How do I build a closed-form moving-front test for a nonlinear dopant diffusion solver?

I am writing a one-dimensional finite-volume solver for ∂C/∂t = ∂/∂x [D(C) ∂C/∂x], with the surface held at a constant concentration Cₛ and no dopant in the solid at the start. I want to measure its error against a solution with a sharp moving front. My idea is to work backwards: write c = C/Cₛ, prescribe the profile x = a√t (1 − cⁿ) with n > 0, and ask which diffusivity produces it.

What is that diffusivity, and does the profile conserve dopant at the front itself? My application is a model of phosphorus in germanium in which I assume D ∝ C². How should I choose a for an n = 2 surrogate of that model, and may I keep the same D(C) when I change the surface concentration?

Answer

The diffusivity is D(c) = (a²n/2) cⁿ [1 − cⁿ/(n + 1)], the profile conserves dopant at its front, and D(C) has to be rebuilt when Cₛ changes.

Premises and conventions

The solid fills x ≥ 0 and has a fixed surface. All dopant is mobile, and there are no sources or sinks inside the solid. D depends on the local concentration alone and is positive for 0 < c ≤ 1. With the flux J counted positive into the solid,

∂C/∂t = −∂J/∂x,  J = −D ∂C/∂x,  C(0, t) = Cₛ,  C(x, 0) = 0 for x > 0.  (1)

The dose is Q = ∫ C dx and the first moment is M = ∫ xC dx, both taken over x ≥ 0. The similarity variable is η = x/√t, with no factor 2, so η and a have the unit length/√time. A prime denotes d/dc.

A "front solution" is a continuous solution c(η) of (1) with three properties. It falls smoothly, with negative slope, from 1 at η = 0 towards 0 at a finite η = b. It is zero beyond b. Its flux tends to zero as η → b. The front then lies at X = b√t.

Problem 1. The inversion formula

Given the profile of a front solution in the inverse form η(c), find D(c), the flux and the dose.

Solution. For a function of η alone, ∂c/∂t = −(η/(2t)) dc/dη and ∂c/∂x = (1/√t) dc/dη. Time drops out of (1), which becomes

−(η/2) dc/dη = d/dη (D dc/dη).  (2)

Define F(c) = ∫₀ᶜ η(v) dv and integrate (2) from η to b. On the left, take the concentration as the integration variable. It runs from c down to 0, so the left side gives F/2. On the right, the upper limit contributes nothing because the flux vanishes at the front, and −D dc/dη remains. Hence F/2 = −D dc/dη, or

D(c) = −(1/2) η′(c) F(c).  (3)

Since F′ = η, the same relation and its end conditions can be written

F F″ = −2D,  F(0) = 0,  F′(1) = 0,  with b = F′(0).  (4)

The flux follows from −D dc/dη = F/2, and the dose from summing the area under the profile in strips of constant c:

J = Cₛ F(c)/(2√t),  Q = Cₛ √t F(1).  (5)

The steps can be reversed. Take a smooth profile with η′ < 0, η(1) = 0 and finite η(0). Then F is positive for c > 0, so (3) gives a positive D, and F(0) = 0 makes the flux vanish at the front. Differentiating F/2 = −D dc/dη restores (2). Each such profile therefore belongs to one diffusivity, the one given by (3).

Problem 2. The diffusivity of the prescribed profile

Apply (3) to x = a√t (1 − cⁿ) with a > 0 and n > 0. Find the front, the dose and the surface flux, and decide whether D rises with c.

Solution. The profile η = a(1 − cⁿ) reaches c = 0 at η = a, so b = a. Solved for the concentration, it reads

C = Cₛ (1 − x/X)^(1/n) for x < X,  C = 0 for x ≥ X,  X = a√t.  (6)

The two factors in (3) are

η′ = −a n cⁿ⁻¹,  F = a c [1 − cⁿ/(n + 1)].

Their product, multiplied by −1/2, is

D(c) = (a²n/2) cⁿ [1 − cⁿ/(n + 1)].  (7)

The bracket lies between n/(n + 1) and 1, so D is positive for 0 < c ≤ 1 and vanishes at c = 0. Its surface value is D(1) = a²n²/(2(n + 1)). With F(1) = an/(n + 1), equation (5) gives

Q = n Cₛ X/(n + 1),  J(0, t) = Q/(2t).  (8)

Because Q ∝ √t, this surface flux equals dQ/dt.

To find the trend of D, put u = cⁿ. Then dD/du = (a²n/2) [1 − 2u/(n + 1)], which changes sign at u = (n + 1)/2. For n ≥ 1 the diffusivity rises over the whole range of c. For n < 1 it passes through a maximum inside the range.

Problem 3. Conservation at the front

Verify by substitution that (6) and (7) satisfy (1), and show that the dopant balance holds for an interval that contains the front.

Solution. Behind the front, u = cⁿ = 1 − x/X. Since X ∝ √t, its derivatives are ∂u/∂t = (1 − u)/(2t) and ∂u/∂x = −1/X. With dc/du = c¹⁻ⁿ/n,

∂c/∂t = c¹⁻ⁿ (1 − u)/(2nt),  ∂c/∂x = −c¹⁻ⁿ/(nX).

Multiply the gradient by −CₛD and use a² = X²/t:

J = (Cₛ X/(2t)) [c − cⁿ⁺¹/(n + 1)].  (9)

The derivative of this bracket with respect to c is 1 − u. Therefore

−∂J/∂x = Cₛ c¹⁻ⁿ (1 − u)/(2nt) = ∂C/∂t.

Ahead of the front both sides are zero. The surface value is Cₛ, and a point x > 0 stays empty until t = x²/a², so the boundary and initial conditions hold.

As the front is approached from behind, ∂c/∂x tends to zero for n < 1, equals −1/X for n = 1, and diverges for n > 1. The balance at the front must therefore be checked in integral form. The amount of dopant deeper than x is found by integrating (6):

N(x, t) = [n/(n + 1)] Cₛ X cⁿ⁺¹.  (10)

Differentiate at fixed x, using dX/dt = X/(2t) and the expression for ∂c/∂t:

∂N/∂t = (Cₛ X/(2t)) [n c u/(n + 1) + c(1 − u)].

The bracket simplifies to c − cu/(n + 1), so ∂N/∂t = J by (9). Both N and J tend to zero at the front and are zero beyond it, so this equality holds for every x ≥ 0. Subtracting it at two depths x₁ < x₂ gives

d/dt [N(x₁, t) − N(x₂, t)] = J(x₁, t) − J(x₂, t).

This is the dopant balance of the interval, whether or not it contains the front. The pair (6), (7) is thus an exact solution of (1) in integral form. Equation (9) also gives J/C → X/(2t) as c → 0, so the dopant at the front moves with the speed of the front.

Problem 4. Using the solution on a grid

Take cells of width h with faces at xᵢ = ih, on a domain that reaches beyond the front. Construct reference values and an error measure. Find how much the centre value differs from the mean in the last filled cell. Then test an explicit scheme whose face diffusivity is the harmonic mean of the two cell values.

Solution. Cell i lies between xᵢ and xᵢ₊₁. Its reference mean Rᵢ follows from (10), and the computed cell values Cᵢ are compared with it:

Rᵢ = [N(xᵢ, t) − N(xᵢ₊₁, t)]/h,  E = (h/Q) Σ |Cᵢ − Rᵢ|.  (11)

The sum of the hRᵢ telescopes to N(0, t) = Q, so the reference carries the full dose on every grid. Starting a run from these means at a time t₀ > 0 avoids the surface flux (8) becoming unbounded as t → 0.

Now let the front lie on a face, and let y = X − x. In the last filled cell c = (y/X)^(1/n), with y between 0 and h. The mean of c is [n/(n + 1)] (h/X)^(1/n), while its centre value is (h/(2X))^(1/n). For n = 2 the centre concentration exceeds the mean by

Δ = Cₛ (1/√2 − 2/3) √(h/X).  (12)

A solver that returned the means Rᵢ without any error would still differ from the centre values by at least Δ in the maximum norm. That discrepancy scales as √h and comes from the choice of reference, which is why (11) uses means.

For the scheme to be tested, the face flux is −D_face (Cᵢ₊₁ − Cᵢ)/h, with D_face = 2DᵢDᵢ₊₁/(Dᵢ + Dᵢ₊₁), taken as zero when both cell values vanish. An empty cell has D = 0 by (7). Both of its face diffusivities are then zero, and an explicit step leaves it empty. If X(t₀) lies on a face, the computed front stays there, and all the dopant that belongs deeper than X(t₀) is missing. By (8), (10) and (11),

E ≥ N(X(t₀), t)/Q = [1 − √(t₀/t)]^(1 + 1/n).  (13)

This bound does not contain h, so refining the grid does not make that scheme converge to (6).

Problem 5. Matching a power law

Let the target be Dₚ = K cⁿ, where K is its value at the surface, and take it to have a front solution. Choose a so that the surrogate (7) has the same first moment as the target at all times.

Solution. For any front solution, an integration by parts turns the moment into an integral over c:

M = Cₛ t ∫₀ᵇ η c dη = (Cₛ t/2) ∫₀¹ η² dc.

The boundary term η²c/2 vanishes at both ends. Put η = F′ and integrate by parts again. The boundary term FF′ vanishes by the end conditions in (4), and the remaining integrand is −FF″ = 2D. Hence

M = Cₛ t ∫₀¹ D(c) dc.  (14)

The moment of the target is therefore known without its profile: Mₚ = Cₛ t K/(n + 1). For (7) the integral is

(a²n/2) [1/(n + 1) − 1/((n + 1)(2n + 1))] = a²n²/((n + 1)(2n + 1)).

The two moments agree when

a² = (2n + 1) K/n².  (15)

With this choice D/Dₚ = [(2n + 1)/(2n)] [1 − cⁿ/(n + 1)]. For n = 2 the ratio falls from 5/4 at the front to 5/6 at the surface.

Problem 6. Bounds on the target

Show that a larger diffusivity gives a front at least as deep and a dose at least as large. Use this to bound the front and dose of the target in terms of those of the surrogate.

Solution. Take two front solutions A and B whose diffusivities satisfy D_A ≤ D_B for all c between 0 and 1. The difference W = F_A − F_B is zero at c = 0. Suppose that it has a positive maximum at some c in 0 < c ≤ 1. There W′ = 0, either because the point is interior or because F′(1) = 0 for both solutions. By (4),

W″ = 2 (D_B/F_B − D_A/F_A).

This is positive at the supposed maximum, since F_A > F_B > 0 and D_B ≥ D_A > 0. Then W is larger at slightly smaller c, which is a contradiction. Hence F_A ≤ F_B throughout.

At c = 1 this inequality orders the doses, by (5). Dividing it by c and letting c → 0 gives b_A ≤ b_B, which orders the fronts.

For a general a, the ratio of (7) to the target is (n/2) (a²/K) [1 − cⁿ/(n + 1)], a decreasing function of c. It is at most 1 everywhere if it equals 1 at the front, and at least 1 everywhere if it equals 1 at the surface. These two conditions give

a₋² = (2/n) K,  a₊² = 2(n + 1) K/n².  (16)

The target's front Xₚ and dose Qₚ lie between those of these two closed-form solutions. At fixed n and Cₛ, both X and Q are proportional to a. Dividing (16) by (15) and taking the square root therefore gives

√(2n/(2n + 1)) ≤ Xₚ/X ≤ √((2n + 2)/(2n + 1)),  (17)

and the same bounds hold for Qₚ/Q. For n = 2 they are 0.894 and 1.10.

Problem 7. The n = 2 surrogate at two surface concentrations

Represent phosphorus in germanium by the assumed model law Dₚ = D₀ (C/C₀)², with the assumed values D₀ = 10⁻¹⁴ cm²/s and C₀ = 10¹⁹ cm⁻³. The results are properties of this model, not of the material. Build the test for a time t = 120 s, first with Cₛ = C₁ = 10²⁰ cm⁻³ and then with Cₛ = C₂ = 5 × 10¹⁹ cm⁻³.

Solution. The surface value of the target is K = D₀ (Cₛ/C₀)², and (15) gives a² = (5/4) K. For n = 2, equation (7) is D = a²c²(1 − c²/3). In terms of the concentration itself, the law to put into the solver is

D(C) = (5/4) D₀ (C/C₀)² [1 − C²/(3Cₛ²)].  (18)

Its solution is

C = Cₛ √(1 − x/X) for x < X,  X = (Cₛ/C₀) √(5D₀t/4).  (19)

Equations (8) and (14) give Q = 2CₛX/3 and M = 4CₛX²/15. At fixed time, the front depth thus scales as Cₛ, the dose as Cₛ² and the moment as Cₛ³. Each line below lists the value for C₁ and then the value for C₂.

K: 100 and 25 nm²/s
a²: 125.0 and 31.25 nm²/s
Front X: 122 and 61.2 nm
Dose Q: 8.16 × 10¹⁴ and 2.04 × 10¹⁴ cm⁻²
Surface flux: 3.40 × 10¹² and 8.51 × 10¹¹ cm⁻² s⁻¹
Moment M: 4.00 × 10⁹ and 5.00 × 10⁸ cm⁻¹

A front solution of the purely quadratic law has these same moments. By (17), its front lies between 110 and 134 nm for C₁, and between 54.8 and 67.1 nm for C₂.

For a grid, place 100 cells between the surface and the final front of the first case, so that h = 1.22 nm. The final front of the second case then lies on a face 50 cells deep. By (12), centre values would misstate the mean of the last filled cell by 4.04 × 10¹⁷ cm⁻³ for C₁ and by 2.86 × 10¹⁷ cm⁻³ for C₂.

If the runs start from the reference means at t₀ = 30 s, both initial fronts lie on faces, at half their final depths. By (13), the harmonic-mean scheme then ends with an error E of at least 35.4 % at either surface concentration.

Problem 8. Changing the surface concentration without rebuilding D

Keep the law (18) that was built for C₁, but hold the surface at C₂ = sC₁ with s < 1. Take this retained law to have a front solution Cᵣ. Can (19) with Cₛ = C₂ still serve as the reference? Evaluate the mismatch for the values of Problem 7, where s = 0.50.

Solution. Let a₁ and a₂ be the matched coefficients of the two cases, so that a₂ = sa₁. Write X₂, Q₂ and M₂ for the front, dose and moment of (19) at C₂. With c = C/C₂, the retained law is

Dᵣ(c) = a₂² c² (1 − s²c²/3).  (20)

For this to have the form (7), its leading term requires n = 2 and a = a₂. Its second term then requires s = 1. Since each profile belongs to one diffusivity, no profile of the form (6) solves the problem with the retained law when s < 1.

The first moment measures the mismatch. The integral of (20) over c is a₂² (1/3 − s²/15), compared with 4a₂²/15 for the rebuilt law. By (14),

Mᵣ/M₂ = (5 − s²)/4 = 1.188.

The ratio of the retained law to the rebuilt one is (1 − s²c²/3)/(1 − c²/3). It rises from 1 at the front to (3 − s²)/2 at the surface. The retained law therefore lies between the rebuilt law and that law multiplied by (3 − s²)/2. The comparison of Problem 6 confines its front Xᵣ to

X₂ ≤ Xᵣ ≤ X₊,  X₊ = X₂ √((3 − s²)/2),

that is, between 61.2 and 71.8 nm.

Both Cᵣ and the reference profile C of (19) vanish beyond X₊. The difference of their moments therefore obeys

Mᵣ − M₂ = ∫ x (Cᵣ − C) dx ≤ X₊ ∫ |Cᵣ − C| dx.

Insert Mᵣ − M₂ = (1 − s²) M₂/4 and M₂ = 2X₂Q₂/5:

(1/Q₂) ∫ |Cᵣ − C| dx ≥ (1 − s²)/[10 √((3 − s²)/2)] = 6.40 %.

Consider a solver that starts from the empty solid and converges to Cᵣ in this integral norm. Measured against (19), its error E tends to a limit of at least 6.40 % as the grid is refined, although it solves its own equation correctly. So (19) cannot serve as the reference for the retained law.

Where does the retained law depart from the one that the test needs? The plot shows the retained and rebuilt laws, each divided by the quadratic target Dₚ, against c = C/C₂ for s = 0.50. Both ratios equal 5/4 at the front and separate towards the surface: the rebuilt law crosses the target and falls to 5/6 of it, while the retained law stays above the target throughout and ends at 1.15 times its value.

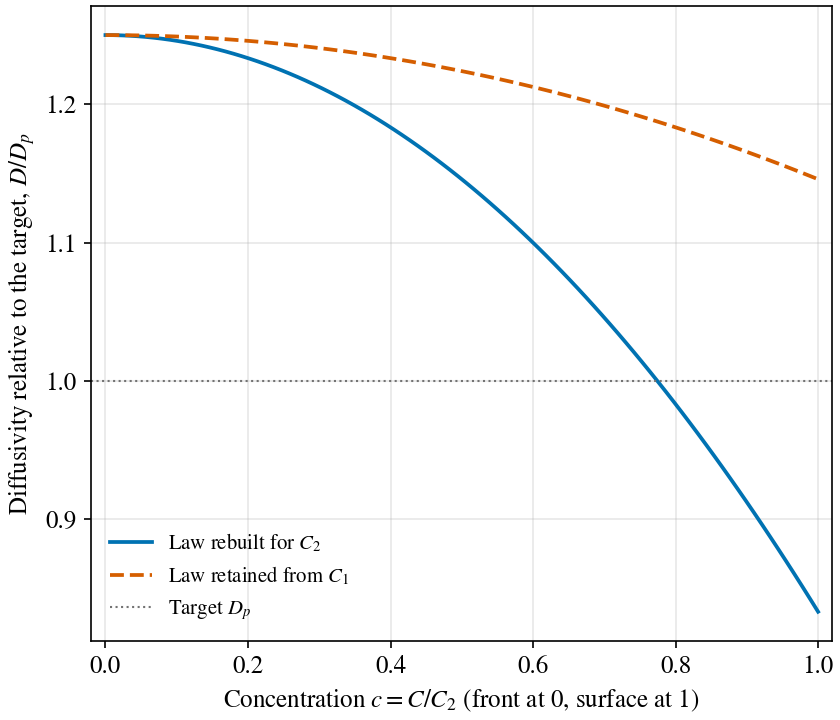

The test at the new surface concentration is obtained by putting C₂ into the bracket of (18) as well as into the boundary condition. It consists of the law

D(C) = a₂² (C/C₂)² [1 − (C/C₂)²/3],  a₂² = 31.25 nm²/s,

and the profile C = C₂ √(1 − x/X₂), which after 120 s has its front at X₂ = 61.2 nm and holds a dose of 2.04 × 10¹⁴ cm⁻².